# Separating chemical and strain effects on the activation energy

Germanium in a silicon film changes the activation energy of dopant diffusion in two ways. It changes the atoms around the dopant, and it changes the strain when the film is held to a substrate. The slope of activation energy against germanium fraction therefore depends on which films are compared.

## Conventions and result

A film of Si$_{1-x}$Ge$_x$ lies coherently on a thick relaxed substrate of Si$_{1-y}$Ge$_y$. Coherent means that the film takes over the in-plane lattice parameter of the substrate. The in-plane strain $e$ is measured from the relaxed lattice of the film's own composition and is positive in tension. Boron is so dilute that it changes neither the strain nor the activation energy.

The relaxed lattice parameter is taken as linear in composition, $a(x)=a_0(1+fx)$, with an assumed misfit coefficient $f=$ 0.042. To first order in $f$,

$$e=f(y-x).$$

The activation energy $Q$ is defined by the Arrhenius slope

$$Q=-\frac{\partial \ln D}{\partial(1/k_BT)},$$

taken at fixed $x$, $y$ and $e$. The model for it is

$$Q=Q_0+qx+Q'e.$$

Here $q$ is the chemical coefficient, in eV per unit germanium fraction, and $Q'$ is the strain coefficient, in eV per unit strain. The result to be derived is

$$\left(\frac{\partial Q}{\partial x}\right)_y=q-fQ',\qquad \left.\frac{dQ}{dx}\right|_{y=x}=q.$$

The first slope belongs to a series of coherent films on one substrate composition. The second belongs to a series of relaxed crystals.

## Derivation 1: slopes along paths in the composition plane

**Step 1: strain from the lattice parameters.** Coherence sets the in-plane lattice parameter of the film to $a(y)$, so

$$e=\frac{a(y)-a(x)}{a(x)}=\frac{f(y-x)}{1+fx}.$$

Expansion to first order in $f$ gives $e=f(y-x)$. A film with less germanium than its substrate has $y>x$ and is in tension.

**Step 2: activation energy as a function of two compositions.** Insertion of the strain into the model gives

$$Q(x,y)=Q_0+(q-fQ')\,x+fQ'\,y.$$

The film composition $x$ now appears with a coefficient that contains both effects. The substrate composition $y$ appears with the strain effect alone, because $y$ enters the model through $e$ and nowhere else.

**Step 3: slope along a general path.** Let a series of samples follow a path $x(s)$, $y(s)$, where $s$ labels the sample. The chain rule gives

$$\frac{dQ}{ds}=(q-fQ')\frac{dx}{ds}+fQ'\frac{dy}{ds}.$$

Three choices of path give three slopes:

- One substrate, varied film: $x=s$ and $y$ constant. The slope is $q-fQ'$.
- Relaxed crystals: $x=y=s$. The two strain terms cancel and the slope is $q$.
- One film composition, varied substrate: $x$ constant and $y=s$. The slope is $fQ'$.

The first and third slopes add up to the second. This proves the result and also supplies a way to measure $Q'$ without changing the film composition.

**Step 4: inversion.** Call the coherent slope $S_c$ and the relaxed slope $S_r$. Then

$$q=S_r,\qquad Q'=\frac{S_r-S_c}{f}.$$

If $Q'$ is negative, tension lowers the activation energy, and the coherent slope exceeds the chemical one. The reason is in the sign of $\partial e/\partial x=-f$: added germanium moves the film towards compression.

## Derivation 2: mixed derivative of the film energy

This route does not start from the linear model for $Q$. It starts from the energy of a film that contains activated complexes, and it obtains the strain term from elasticity.

**Step 1: elastic energy of a film with a free surface.** The film is a cubic crystal with a (001) surface. Its in-plane elastic strain is $\varepsilon$ along both cube axes, its normal elastic strain is $\eta$, and there is no shear. The elastic energy per volume is

$$u=\tfrac12 C_{11}(2\varepsilon^2+\eta^2)+C_{12}(\varepsilon^2+2\varepsilon\eta).$$

The surface is free, so $\eta$ takes the value that minimises $u$:

$$C_{11}\eta+2C_{12}\varepsilon=0,\qquad \eta=-\frac{2C_{12}}{C_{11}}\varepsilon.$$

Substitution gives

$$u=Y\varepsilon^2,\qquad Y=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.$$

The quantity $Y$ is the biaxial modulus: the in-plane stress is $Y\varepsilon$ along each of the two axes.

**Step 2: what the film would do if it were free.** Let the film hold $n$ activated complexes per volume. An activated complex is a boron atom at the top of its diffusion barrier, together with any point defect that the jump needs. Relative to the boron atom in its ground state, each complex adds a stress-free strain $v$ per unit concentration along each in-plane axis. The quantity $v$ has the dimension of a volume.

Relative to the relaxed silicon lattice, a free film would have the in-plane strain $fx+nv$. The substrate imposes the in-plane strain $fy$. The elastic strain is the difference:

$$\varepsilon=f(y-x)-nv.$$

Germanium atoms and activated complexes thus enter in the same manner, as sources of stress-free strain.

**Step 3: total energy.** In a relaxed crystal of composition $x$, one activated complex costs the energy $Q_0+qx$. Measured from the energy of the unstrained host without complexes, the energy per volume is

$$w(x,y,n)=n(Q_0+qx)+Y\left[f(y-x)-nv\right]^2.$$

**Step 4: activation energy.** The complexes are dilute and in thermal equilibrium with the boron atoms in the ground state. Their concentration then carries the Boltzmann factor of the energy needed to add one of them. The diffusivity is proportional to this concentration, with a prefactor independent of temperature. Hence

$$Q=\left.\frac{\partial w}{\partial n}\right|_{n=0}=Q_0+qx-2Yv\,f(y-x).$$

Since $f(y-x)=e$, the strain coefficient is

$$Q'=-2Yv.$$

The factor 2 counts the two in-plane axes. The expansion of the complex along the film normal drops out, because the normal stress is zero.

**Step 5: slope at fixed substrate.** The slope is a mixed second derivative of the energy:

$$\left(\frac{\partial Q}{\partial x}\right)_y=\left.\frac{\partial^2w}{\partial x\,\partial n}\right|_{n=0}=q+2Yfv=q-fQ'.$$

The term $2Yfv$ is the elastic interaction between added germanium and the activated complex. For positive $f$ and $v$ both would expand the film, and the substrate holds the in-plane lattice parameter fixed. Each therefore raises the energy cost of the other.

**Step 6: slope along the relaxed line.** With $y=x$ the expression of Step 4 becomes $Q=Q_0+qx$, and its slope is $q$. The substrate lattice now grows along with the film lattice, so the added germanium causes no elastic strain. Both slopes agree with Derivation 1.

## What each route assumes

**Shared premises.** The film stays coherent and keeps its composition during every anneal. The substrate is relaxed and is not strained by the film. The coefficient $f$ is the same at all anneal temperatures, and the strain is kept to first order in $f$.

The size of this last step follows from the full strain of Derivation 1. At $x=0$ its slope is

$$\left.\frac{\partial e}{\partial x}\right|_{x=0}=-f(1+fy).$$

For $y=$ 0.2 the strain part of the slope changes by 0.84 percent.

**Derivation 1** assumes that $Q$ is linear in $x$ and in $e$. It needs no elastic constants, no surface orientation and no diffusion mechanism. In return it leaves $Q'$ as a number to be fitted.

**Derivation 2** assumes linear elasticity, a (001) film with a free surface, and dilute activated complexes in equilibrium. All jumps that carry the diffusion share one value of $v$, equal along both in-plane axes. Activation leaves the number of lattice cells in the film unchanged. The quantities $Y$ and $v$ depend neither on composition nor on temperature. In return the linear strain term is derived, and $Q'$ is tied to a stiffness and a size.

The constant modulus can be relaxed. If $Y=Y_0+Y_1x$, the slope at fixed $y$ becomes

$$\left(\frac{\partial Q}{\partial x}\right)_y=q+2Yfv-2Y_1v\,f(y-x).$$

The additional term vanishes at $x=y$. The slope along the relaxed line remains $q$.

## Worked case: boron in tensile silicon

The film is silicon, $x=0$, on a relaxed substrate with $y=$ 0.2. The strain is $e=fy=$ 0.0084, which is tensile.

The elastic constants of silicon are $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (compiled values, Oses 2018). The model uses them for every composition and temperature. They give $Y=$ 180 GPa.

The remaining parameters are assumed: $Q_0=$ 3.5 eV, $q=$ 0.5 eV and $v=$ 0.006 nm³. The energies below are therefore results of this model. The strain coefficient is

$$Q'=-2Yv,$$

which equals −13.5 eV per unit strain. The apparent slope at fixed substrate is $q-fQ'=$ 1.07 eV per unit germanium fraction. Of this, 0.500 eV is chemical and 0.567 eV comes from strain.

Four films show the separation. Each composition in the table is either zero or 0.2.

| Film | $x$ | $y$ | $Q$ (eV) |
|---|---|---|---|
| A: relaxed Si | 0 | 0 | 3.500 |
| B: relaxed SiGe | 0.2 | 0.2 | 3.600 |
| C: tensile Si on relaxed SiGe | 0 | 0.2 | 3.387 |
| D: compressive SiGe on relaxed Si | 0.2 | 0 | 3.713 |

The comparisons read as follows:

- A with B changes the chemistry at zero strain and gives $q$.
- A with C changes the strain at fixed chemistry and gives $Q'$.
- C with B, or A with D, changes both and gives $q-fQ'$.

At 1200 K, with equal prefactors, the diffusivity in film C is 2.99 times that in film A. The factor is $\exp(-Q'e/k_BT)$ and contains no chemical term, because both films are silicon.

Coherent films on two fixed substrates, $y=0$ and $y=$ 0.2, are compared with relaxed crystals, $y=x$, in the plot of $Q$ against $x$, with $Q_0=$ 3.5 eV, $q=$ 0.5 eV, $f=$ 0.042 and $Q'=$ −13.5 eV per unit strain. The two coherent lines are parallel and steeper than the relaxed line, which meets one of them at film A and the other at film B. The vertical distance between the coherent lines is the effect of the substrate alone, the same at every film composition.

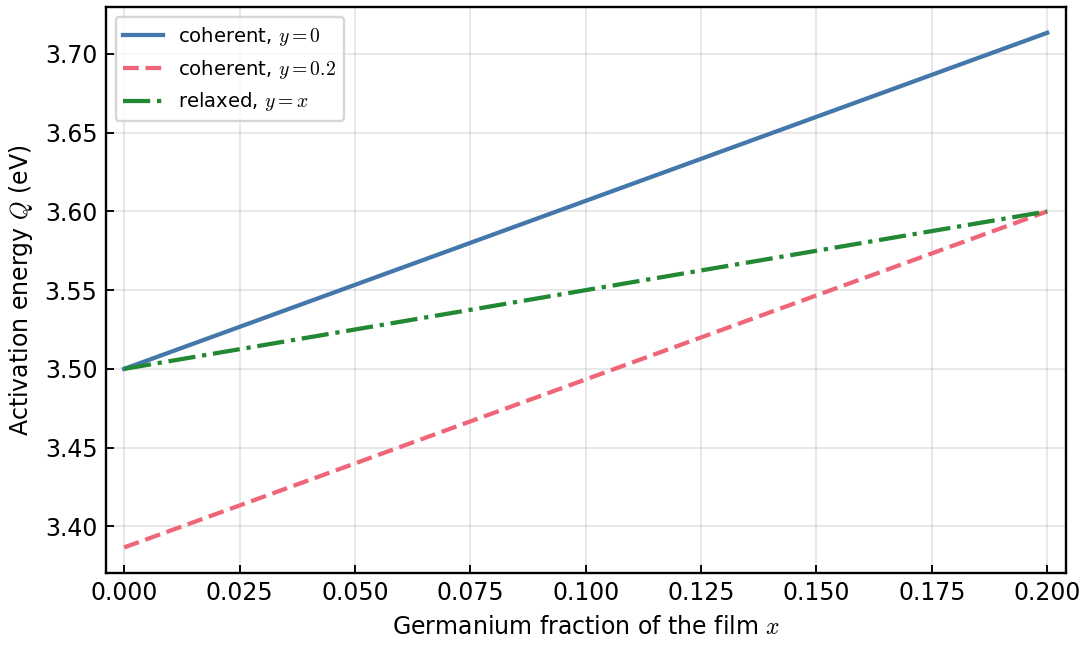

## Checking the separation with the fourth film

Films A, B and C suffice to find $Q_0$, $q$ and $Q'$. Film D then tests the linear model, which predicts

$$Q_C+Q_D-Q_A-Q_B=0.$$

To see what this closure test detects, add second-order terms to the model:

$$Q=Q_0+qx+c\,x^2+Q'e+\tfrac12Q''e^2+K\,xe.$$

Let $g$ be the nonzero composition of the four films. Then

$$Q_C+Q_D-Q_A-Q_B=Q''f^2g^2-Kfg^2.$$

A purely chemical curvature $c$ cancels. A nonzero sum reveals a strain curvature or a coupling between strain and composition. A zero sum does not exclude both, since the two terms cancel when $Q''f=K$.

The fourth film also sharpens the fit. Let the four activation energies have independent errors of equal standard deviation $\delta$. With films A and C alone,

$$\sigma(Q')=\frac{\sqrt2\,\delta}{fg}.$$

A least-squares fit of the linear model to all four films gives

$$\sigma(Q')=\frac{\delta}{fg},\qquad \sigma(q)=\frac{\sqrt2\,\delta}{g}.$$

For an assumed $\delta=$ 0.02 eV, the standard deviation of $Q'$ falls from 3.37 eV to 2.38 eV per unit strain. That of $q$ is 0.141 eV, the same as from films A and B alone. The small factor $f$ in the denominator makes $Q'$ the harder coefficient to determine in absolute terms.

## Partly relaxed films

Suppose that a fraction $r$ of the misfit has relaxed, the same for all films of a series. The remaining strain is $e=(1-r)f(y-x)$, and the slope at fixed $y$ is

$$\left(\frac{\partial Q}{\partial x}\right)_{y,r}=q-(1-r)fQ'.$$

It runs from the coherent slope at $r=0$ to the chemical slope at $r=1$. A series on one substrate therefore yields $q$ and $Q'$ separately if two known values of $r$ are compared.

## Exercise

Made-up readings for films A, B and C are 3.46 eV, 3.58 eV and 3.38 eV, with the same $f$ and compositions as above. Find $q$, $Q'$, the apparent slope at fixed substrate and the activation energy expected for film D.

**Solution.** The relaxed pair gives

$$q=\frac{Q_B-Q_A}{g},$$

which is 0.600 eV per unit germanium fraction. The silicon pair gives

$$Q'=\frac{Q_C-Q_A}{fg},$$

which is −9.52 eV per unit strain. The apparent slope is $q-fQ'=$ 1 eV, equal to $(Q_B-Q_C)/g$. The closure relation predicts $Q_D=Q_A+Q_B-Q_C=$ 3.66 eV.